Dear colleague,

The spacing of columns in a shadowed film can be obtained from two competing rates. Shadowing makes a ripple of wavenumber $k$ grow at a rate $s|k|$, and surface diffusion makes it decay at a rate $Kk^4$. Below I derive both rates, find the ripple that wins, and put numbers to a model nitride film.

## Premises and conventions

The surface height is $h(x,t)$, positive away from the substrate and uniform along the other in-plane direction. The derivation rests on these premises:

1. Slopes are small, $|\partial h/\partial x|\ll 1$, and terms beyond first order in $h$ are dropped.
2. Atoms arrive in straight lines from both sides alike and stay in the film. The mean growth speed is $F$.
3. Shadowing acts through a linear average of the elevation angles of the surroundings, as specified below.
4. The surface energy $\gamma$ per area is isotropic. One mobile species, with volume $\Omega$ per growth unit, moves by surface diffusion close to local equilibrium.
5. Each crest of the dominant ripple is taken as the start of one column, so the column spacing is the wavelength $\lambda=2\pi/k$.

## Shadowing

Seen from the point $x$, the surface at distance $r$ to the right or left has the signed elevation angle

$$\theta_\pm(r)=\frac{h(x\pm r)-h(x)}{r}.$$

The sharp horizon is the maximum of such angles. For a periodic profile this maximum is never negative, because the angle at a distance of one period is zero. Replacing $h$ by $-h$ therefore cannot reverse its sign, as a linear law requires. Premise 3 replaces the maximum by a weighted average: higher surroundings reduce the local growth speed, and lower surroundings raise it,

$$\frac{\partial h}{\partial t}\bigg|_{\rm sh}=F\left[1-\int_0^\infty w(r)\,(\theta_++\theta_-)\,dr\right].$$

Straight-line arrival brings no length of its own. The weight of a distance interval must then stay the same when all distances are stretched by a factor $b$: $w(br)\,b\,dr=w(r)\,dr$. Setting $r=1$ gives $w(b)=w(1)/b$, so $w(r)=C/r$ with a dimensionless shadowing strength $C>0$. Hence

$$\frac{\partial h}{\partial t}\bigg|_{\rm sh}=F+CF\int_0^\infty\frac{[h(x)-h(x+r)]+[h(x)-h(x-r)]}{r^2}\,dr .$$

Now insert $h=Ft+A(t)\cos kx$. The uniform part cancels in the numerator, and the addition theorem for cosines leaves

$$[h(x)-h(x+r)]+[h(x)-h(x-r)]=2(1-\cos kr)\,A\cos kx .$$

With $u=|k|r$ and one integration by parts,

$$\int_0^\infty\frac{1-\cos kr}{r^2}\,dr=|k|\left\{\left[-\frac{1-\cos u}{u}\right]_0^\infty+\int_0^\infty\frac{\sin u}{u}\,du\right\}=\frac{\pi}{2}|k| .$$

The bracket vanishes at both ends, and the last integral is Dirichlet's, equal to $\pi/2$. Shadowing therefore contributes

$$\frac{dA}{dt}\bigg|_{\rm sh}=s|k|A,\qquad s=\pi CF .$$

The coefficient $s$ is a speed. Its sign is positive because a crest looks down on its surroundings and a trough looks up at them.

## Surface diffusion

Per unit width, the surface energy to second order in slope is

$$G=\gamma\int\left[1+\frac{1}{2}\left(\frac{\partial h}{\partial x}\right)^2\right]dx .$$

A local change $\delta h$ alters it, after integration by parts, by $\delta G=-\gamma\int(\partial^2h/\partial x^2)\,\delta h\,dx$. Adding one growth unit adds the volume $\Omega$, so its chemical potential, measured from that of a flat surface, is

$$\mu=-\gamma\Omega\,\frac{\partial^2h}{\partial x^2}.$$

Let $\nu$ be the number of mobile units per area and $D$ their diffusion coefficient. The Einstein relation gives the mobility $D/(k_BT)$, and thus the current per unit width

$$j=-\frac{D\nu}{k_BT}\frac{\partial\mu}{\partial x}.$$

Conservation of volume then gives

$$\frac{\partial h}{\partial t}\bigg|_{\rm diff}=-\Omega\frac{\partial j}{\partial x}=-K\frac{\partial^4h}{\partial x^4},\qquad K=\frac{D\nu\gamma\Omega^2}{k_BT}.$$

Four derivatives of $\cos kx$ return $k^4\cos kx$. The ripple therefore decays at the rate $Kk^4$.

## The selected spacing

To first order the two contributions add. Taking $k>0$, since $k$ and $-k$ describe the same ripple, I find

$$A(t)=A(0)\,e^{\sigma(k)t},\qquad \sigma(k)=sk-Kk^4 .$$

The derivative $\sigma'(k)=s-4Kk^3$ vanishes at

$$k_m=\left(\frac{1}{4}\frac{s}{K}\right)^{1/3}.$$

Since $Kk_m^3=s/4$, the rate there is

$$\sigma_m=sk_m-\frac{s}{4}k_m=\frac{3}{4}sk_m .$$

To see that this is the largest rate over all $k>0$, write $q=k/k_m$ and use $s=4Kk_m^3$, which also gives $\sigma_m=3Kk_m^4$. Then

$$\sigma_m-\sigma(k)=Kk_m^4\,(q^4-4q+3)=\frac{\sigma_m}{3}(q-1)^2(q^2+2q+3).$$

The right side is positive for every $q>0$ except $q=1$. Two ripples that start with equal amplitude therefore separate as

$$\frac{A_k(t)}{A_{k_m}(t)}=\exp\left[-\frac{\sigma_mt}{3}(q-1)^2(q^2+2q+3)\right],$$

and this ratio falls with time for every competitor. That is the selection. The column spacing is

$$\boxed{\lambda_m=\frac{2\pi}{k_m}=2\pi\left(4\frac{K}{s}\right)^{1/3}}$$

Ripples with $k>(s/K)^{1/3}$ have $\sigma<0$ and die out.

## What to vary in the chamber

Because $s=\pi CF$, the spacing scales as $F^{-1/3}$ when $C$ and $K$ are held fixed.

For the temperature, let the mobile units make independent hops of length $a$ on a square lattice at the total rate $\nu_0e^{-E/k_BT}$. Half the hops lie along $x$, so the mean square displacement along $x$ grows as $a^2\nu_0e^{-E/k_BT}\,t/2$. Equating this to $2Dt$ gives

$$D=\frac{a^2\nu_0}{4}\,e^{-E/k_BT}.$$

With the other parameters independent of temperature, $T\lambda_m^3\propto e^{-E/k_BT}$. A plot of $\ln(T\lambda_m^3)$ against $1/T$ then has the slope $-E/k_B$.

In terms of the mean thickness $H=Ft$, the exponent of the winning ripple is

$$\sigma_mt=\frac{3\pi}{4}Ck_mH .$$

The growth speed enters this exponent through $k_m$.

## A numerical illustration

For your TiN sputtered at 600 K, I use a model nitride film at the same temperature. The growth speed is set to 0.2 nm/s and the mean thickness to 30 nm. The remaining parameters are assumed, so the results belong to the model and are not measured properties of TiN.

| Assumed parameter | Value |
|---|---|
| shadowing strength $C$ | 0.15 |
| surface energy $\gamma$ | 1.5 J/m² |
| volume per growth unit $\Omega$ | 0.02 nm³ |
| mobile units per area $\nu$ | 10 nm⁻² |
| hop length $a$ | 0.3 nm |
| attempt rate $\nu_0$ | 10¹³ s⁻¹ |
| hop barrier $E$ | 1.3 eV |
| initial ripple amplitude $A(0)$ | 0.05 nm |

The hop formula gives $D=$ 2.71 nm²/s, and from it $K=$ 1.96 nm⁴/s. The shadowing speed is $s=$ 0.0942 nm/s. These yield

- $k_m=$ 0.229 nm⁻¹,
- $\lambda_m=$ 27.4 nm,
- $\sigma_m=$ 0.0162 s⁻¹.

The deposition lasts 150 s, and the exponent $\sigma_mt$ reaches 2.43. The selected ripple is amplified by a factor of 11.3, to an amplitude of 0.567 nm. A ripple of twice the selected spacing, started at the same amplitude, ends at 0.423 of the winner's amplitude.

The selection of $k_m$ by the sum $\sigma(k)=sk-Kk^4$ is plotted here for the model film, together with its two contributions, at fixed $s=$ 0.0942 nm/s and $K=$ 1.96 nm⁴/s. Shadowing dominates at small $k$ and surface diffusion at large $k$, so the net rate peaks at $k_m=$ 0.229 nm⁻¹ and turns negative beyond $(s/K)^{1/3}=$ 0.364 nm⁻¹.

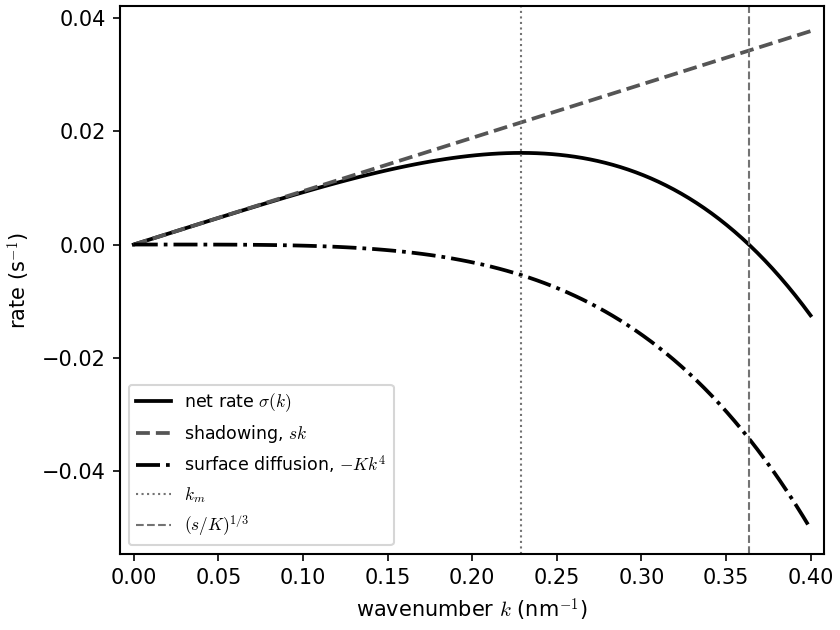

The steepest slope of the selected ripple at the end is $k_mA=$ 0.130, below one fifth, in keeping with the small-slope premise. For this model film, the predicted column spacing is 27.4 nm.

With best regards,

Your theorist